# Magnetic brightening of a dark exciton

**The result under comment.** An electron and a hole, each with a twofold spin, form four exciton states: one with total spin $F=0$ and three with $F=1$. At zero field the $F=0$ state lies at energy $0$ and is dark, and the $F=1$ states lie at $D>0$ and are bright. A magnetic field $B$ along $z$ gives

$$E_\mp=\frac D2\mp\frac12\sqrt{D^2+(g_e-g_h)^2\mu_B^2B^2},\qquad E_{\pm1}=D\pm\frac12(g_e+g_h)\mu_BB .$$

The lower mixed state, which grows out of the dark one, carries at low field the bright fraction $[(g_e-g_h)\mu_BB/(2D)]^2$.

**Premises.**

1. The crystal is cubic, with a direct gap at a point of full cubic symmetry. The valence edge is an s-like orbital $|S\rangle$ times a spin 1/2. The conduction edge is the $J=1/2$ doublet built from p-like orbitals $|X\rangle,|Y\rangle,|Z\rangle$ and spin. The momentum operator has $\langle a|p_b|S\rangle=P\,\delta_{ab}$. These edge functions and this $P$ are used at every wavevector in the exciton.
2. The exciton has zero centre-of-mass momentum and a nondegenerate 1s envelope. Its four spin states are treated as a closed space, and long-range exchange is left out.
3. The zero-field Hamiltonian $H_0$ has cubic symmetry. Its splitting $D$ is positive and does not depend on $B$.
4. The field acts on the electron spin and on the hole spin separately, with isotropic factors $g_e$ and $g_h$. Field terms that act on the envelope alone shift all four states equally, and the energy zero follows that shift.

Spins are in units of $\hbar$, and $\sigma_x,\sigma_y,\sigma_z$ are the Pauli matrices.

---

### "The conduction band is spin-1/2-like"

The doublet can be written in one line. For a spinor $|m\rangle$, $m=\uparrow,\downarrow$, put

$$|c,m\rangle=\frac1{\sqrt3}\sum_{a}|a\rangle\,\sigma_a|m\rangle .$$

It is normalised because $\sum_a\sigma_a^2=3$. To find its angular momentum, use $L_a|c\rangle=-i\sum_b\varepsilon_{abc}|b\rangle$ for p-like orbitals. Then

$$\mathbf L\cdot\boldsymbol\sigma\sum_c|c\rangle\sigma_c=-i\sum_{abc}\varepsilon_{abc}|b\rangle\sigma_a\sigma_c=-2\sum_b|b\rangle\sigma_b ,$$

since $\sum_{ac}\varepsilon_{abc}\sigma_a\sigma_c=-2i\sigma_b$. So $\mathbf L\cdot\mathbf S=-1$ and $J^2=2+\tfrac34-2=\tfrac34$, which means $J=1/2$. The label $m$ is the eigenvalue of $J_z$, not of the bare spin.

The matrix elements with the valence states $|v,m'\rangle=|S\rangle|m'\rangle$ follow at once:

$$\langle c,m|p_b|v,m'\rangle=\frac{P}{\sqrt3}\,(\sigma_b)_{mm'} .$$

The interband momentum is a Pauli matrix in the band labels. The selection rule rests on this fact.

### "The hole has spin up"

A hole is a missing electron, so its spin is opposite to that of the electron removed. With $v_{\mathbf k m}$ the operator that removes a valence electron, define

$$h^\dagger_{-\mathbf k\uparrow}=v_{\mathbf k\downarrow},\qquad h^\dagger_{-\mathbf k\downarrow}=-v_{\mathbf k\uparrow}.$$

The minus sign is required. The valence spin-lowering operator $S_-=\sum_{\mathbf k}v^\dagger_{\mathbf k\downarrow}v_{\mathbf k\uparrow}$ obeys $[S_-,v_{\mathbf k\downarrow}]=-v_{\mathbf k\uparrow}$. Lowering an up hole must give a down hole with coefficient $+1$, and with the sign above it does. Without it, the labels "singlet" and "triplet" of the pair would be interchanged in the $M=0$ sector.

The same definition settles the sign of $g_h$. Let a valence electron have Zeeman energy $g_v\mu_BB\,m$, with $m=\pm\tfrac12$. Removing the down electron changes the energy by $+\tfrac12g_v\mu_BB$ and creates an up hole. The hole therefore has energy $g_h\mu_BB\,m_h$ with $g_h=g_v$, and the Zeeman Hamiltonian of the pair is

$$H_Z=\mu_BB\,(g_e s_{ez}+g_h s_{hz}).$$

If the hole term is instead written $-g_h'\mu_BBs_{hz}$, then $g_h'=-g_h$. In that convention the mixing contains $g_e+g_h'$ and the shift of the $M=\pm1$ states contains $g_e-g_h'$. A sum or a difference of $g$ factors has a meaning once this sign is stated.

### "The singlet is dark"

Let $|g\rangle$ be the crystal with a full valence band and an empty conduction band. The pair states are

$$|m_e m_h\rangle=\sum_{\mathbf k}\varphi_{\mathbf k}\,c^\dagger_{\mathbf k m_e}h^\dagger_{-\mathbf k m_h}|g\rangle .$$

The hole definition reads $v_{\mathbf k m'}=\sum_{m_h}W_{m'm_h}h^\dagger_{-\mathbf k m_h}$ with

$$W=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$

Hence

$$\langle m_em_h|p_b|g\rangle=\mathcal P\,(\sigma_bW)_{m_em_h},\qquad \mathcal P=\frac{P}{\sqrt3}\sum_{\mathbf k}\varphi_{\mathbf k}^* .$$

The envelope enters as one common factor and cannot favour any spin state.

The singlet $|0,0\rangle=(|\uparrow\downarrow\rangle-|\downarrow\uparrow\rangle)/\sqrt2$ has the coefficient matrix $-W/\sqrt2$. Its amplitude is

$$\langle0,0|p_b|g\rangle=-\frac{\mathcal P}{\sqrt2}\,\mathrm{tr}(W^\dagger\sigma_bW)=-\frac{\mathcal P}{\sqrt2}\,\mathrm{tr}\,\sigma_b=0 .$$

It vanishes for every polarisation $b$. The three states $|T_b\rangle$ with coefficient matrices $\sigma_bW/\sqrt2$ are orthonormal and span $F=1$. Each has amplitude $\sqrt2\,\mathcal P$ for polarisation $b$ and none for the other two. In particular $|T_z\rangle=-|1,0\rangle$ with $|1,0\rangle=(|\uparrow\downarrow\rangle+|\downarrow\uparrow\rangle)/\sqrt2$, so the $M=0$ bright state couples to light polarised along $z$.

The rule reverses if the interband matrix element conserves $m$, that is, if $\sigma_b$ is replaced by the unit matrix. The singlet amplitude is then proportional to $\mathrm{tr}\,1=2$, and the triplet amplitudes are proportional to $\mathrm{tr}\,\sigma_b=0$. The darkness of $F=0$ thus comes from the spin-orbit-coupled form of the conduction doublet, not from the word "singlet".

### "Exchange splits the four states by D"

Why is one number enough in a crystal that is cubic rather than spherical? Under rotations the $|T_b\rangle$ transform as the components of a vector, and $|0,0\rangle$ is invariant. A twofold rotation about $z$ reverses $|T_x\rangle$ and $|T_y\rangle$ and keeps $|T_z\rangle$ and $|0,0\rangle$. With the twofold rotations about $x$ and $y$ added, the four states have four different sign patterns. An operator that commutes with all three rotations is therefore diagonal in this basis. The threefold rotation about the cube diagonal permutes the $|T_b\rangle$, so their energies are equal. Two energies remain, and the lower one is taken as zero.

Since $F^2=\tfrac32+2\,\mathbf s_e\cdot\mathbf s_h$, the scalar product is $-\tfrac34$ for $F=0$ and $\tfrac14$ for $F=1$. Hence

$$H_0=D\left(\mathbf s_e\cdot\mathbf s_h+\tfrac34\right).$$

This form is invariant under every rotation of the pair spin. The $z$ axis can be laid along $\mathbf B$ whatever the orientation of the crystal axes.

### "The field mixes F = 0 with F = 1, M = 0"

Split the Zeeman term into a sum and a difference:

$$H_Z=\frac{\mu_BB}2\Big[(g_e+g_h)(s_{ez}+s_{hz})+(g_e-g_h)(s_{ez}-s_{hz})\Big].$$

The first part is proportional to $F_z$. It commutes with $H_0$ and mixes nothing. The second part acts on the four states as

$$(s_{ez}-s_{hz})|0,0\rangle=|1,0\rangle,\quad(s_{ez}-s_{hz})|1,0\rangle=|0,0\rangle,\quad(s_{ez}-s_{hz})|1,\pm1\rangle=0 ,$$

because it gives $+1$ on $|\uparrow\downarrow\rangle$, $-1$ on $|\downarrow\uparrow\rangle$ and zero on parallel spins. If $g_e=g_h$, the second part is absent and the dark state stays dark at every field: brightening requires that the field turn the two spins at different rates.

With $V=\tfrac12(g_e-g_h)\mu_BB$, the Hamiltonian in the basis $|0,0\rangle,|1,0\rangle$ is

$$H_{M=0}=\begin{pmatrix}0&V\\V&D\end{pmatrix}.$$

The states $|1,\pm1\rangle$ stand alone, with the energies $E_{\pm1}$ stated at the top.

### "Diagonalisation gives"

The characteristic equation is $E(E-D)=V^2$, so

$$E_\mp=\frac D2\mp\sqrt{\frac{D^2}4+V^2}=\frac D2\mp\frac12\sqrt{D^2+(g_e-g_h)^2\mu_B^2B^2}.$$

For the states, write

$$|-\rangle=\cos\theta\,|0,0\rangle-\sin\theta\,|1,0\rangle,\qquad|+\rangle=\sin\theta\,|0,0\rangle+\cos\theta\,|1,0\rangle .$$

The off-diagonal element in this new basis is

$$\langle+|H_{M=0}|-\rangle=V\cos2\theta-\frac D2\sin2\theta .$$

It vanishes for

$$\tan2\theta=x,\qquad x=\frac{2V}{D}=\frac{(g_e-g_h)\mu_BB}{D}.$$

Take the branch $|\theta|<\pi/4$, so that $\theta\to0$ as $B\to0$. Then $|-\rangle$ is the state that starts out dark, and it belongs to $E_-$.

### "The dark state acquires a bright fraction"

The word "fraction" needs a definition. Let it be the squared optical matrix element of $|-\rangle$ for polarisation along $z$, divided by that of the unmixed state $|1,0\rangle$. Since $|0,0\rangle$ contributes no amplitude,

$$f=\frac{|\langle-|p_z|g\rangle|^2}{|\langle1,0|p_z|g\rangle|^2}=\sin^2\theta=\frac{1-\cos2\theta}2=\frac12\left(1-\frac1{\sqrt{1+x^2}}\right).$$

The upper state has the fraction $\cos^2\theta=1-f$. The field creates no new squared matrix element; it transfers part of that of $|1,0\rangle$ to the lower level.

The energy alone gives the same answer. The derivative $\partial H_{M=0}/\partial D$ at fixed $V$ is the projector on $|1,0\rangle$, so the Hellmann–Feynman theorem gives $f=\partial E_-/\partial D$. Differentiating $E_-$ reproduces the formula above.

The geometry follows from the polarisation. Light that travels along $\mathbf B$ is polarised perpendicular to $z$ and does not couple to $|-\rangle$, however strong the mixing. Light that travels perpendicular to $\mathbf B$ can be polarised along $\mathbf B$, and then it couples with the full fraction $f$.

### "At low field the fraction is quadratic"

Put $r=\sqrt{1+x^2}$. Because $r^2-1=x^2$,

$$f=\frac{r-1}{2r}=\frac{x^2}{2r(r+1)} .$$

As $B\to0$, $r\to1$, and

$$f\to\frac{x^2}4=\left[\frac{(g_e-g_h)\mu_BB}{2D}\right]^2 .$$

This is also the square of the first-order amplitude $-V/D$. For $x\neq0$ one has $r>1$, so the quadratic formula overestimates $f$, by the factor $r(r+1)/2$. Its condition is $|x|\ll1$: the difference of the Zeeman energies, not their sum, must be small against $D$.

In the same limit $E_-\to-V^2/D$. The dark level moves down quadratically while it brightens quadratically, and the ratio of $f$ to the downward shift tends to $1/D$.

In the opposite limit, $|x|\to\infty$, the fraction tends to $\tfrac12$. For $g_e>g_h$ the angle tends to $\pi/4$ and $|-\rangle$ tends to $-|\downarrow\uparrow\rangle$. This product state consists of singlet and triplet in equal parts, so the dark state never becomes more than half bright.

### "The dark state is the lowest"

At $B=0$ it is, since $D>0$. For positive $g_e$ and $g_h$ the level $E_{-1}$ falls and can overtake it. Setting $E_{-1}=E_-$ gives

$$\sqrt{D^2+(g_e-g_h)^2\mu_B^2B^2}=(g_e+g_h)\mu_BB-D .$$

Squaring and cancelling $D^2$ leaves $4g_eg_h\mu_B^2B^2=2D(g_e+g_h)\mu_BB$, whose positive root is

$$B_c=\frac{D\,(g_e+g_h)}{2g_eg_h\,\mu_B}.$$

The root survives the check that squaring demands. At $B_c$ the term $(g_e+g_h)\mu_BB$ equals $D(g_e+g_h)^2/(2g_eg_h)\ge2D$, so the right-hand side before squaring is positive. The two levels have different $M$ and cross without mixing. Below $B_c$ the brightened state is the lowest of the four.

---

### Illustration: a model $\mathrm{CH_3NH_3PbBr_3}$ single crystal

Let a model of a $\mathrm{CH_3NH_3PbBr_3}$ single crystal be assumed to satisfy premises 1 to 4. Its parameters are assumed as well: $D$ = 1 meV, $g_e$ = 2 and $g_h$ = 0.5. The field is 5 T.

The coupling is $V$ = 0.217 meV, and the mixing parameter is $x$ = 0.434. The four levels, measured from the dark state at zero field with the common envelope shift removed, are:

| State | Energy (meV) | Bright fraction, polarisation along $\mathbf B$ |
|---|---|---|
| lower mixed state, $E_-$ | −0.0451 | 0.0414 |
| $M=-1$ | 0.638 | 0 |
| upper mixed state, $E_+$ | 1.05 | 0.959 |
| $M=+1$ | 1.36 | 0 |

The quadratic formula gives 0.0471 for the lower mixed state, which is 1.14 times the full value. The crossing field is $B_c$ = 21.6 T, above the applied field, so the brightened state is still the lowest level. In this model, light polarised along the field couples to it with 4.14 percent of the squared matrix element of the unmixed bright state, while light travelling along the field does not couple to it.

The quadratic formula crosses the limiting value $\tfrac12$ at 16.3 T, while the full bright fraction $f$ of the lower mixed state bends over and stays below it. Both are plotted against the field $B$, with $D$ = 1 meV, $g_e$ = 2 and $g_h$ = 0.5 held fixed. The two curves merge towards zero field.

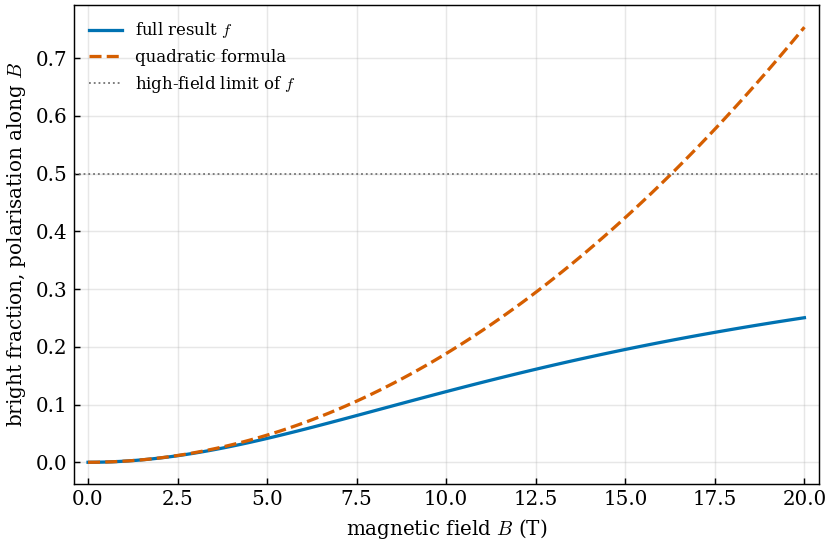

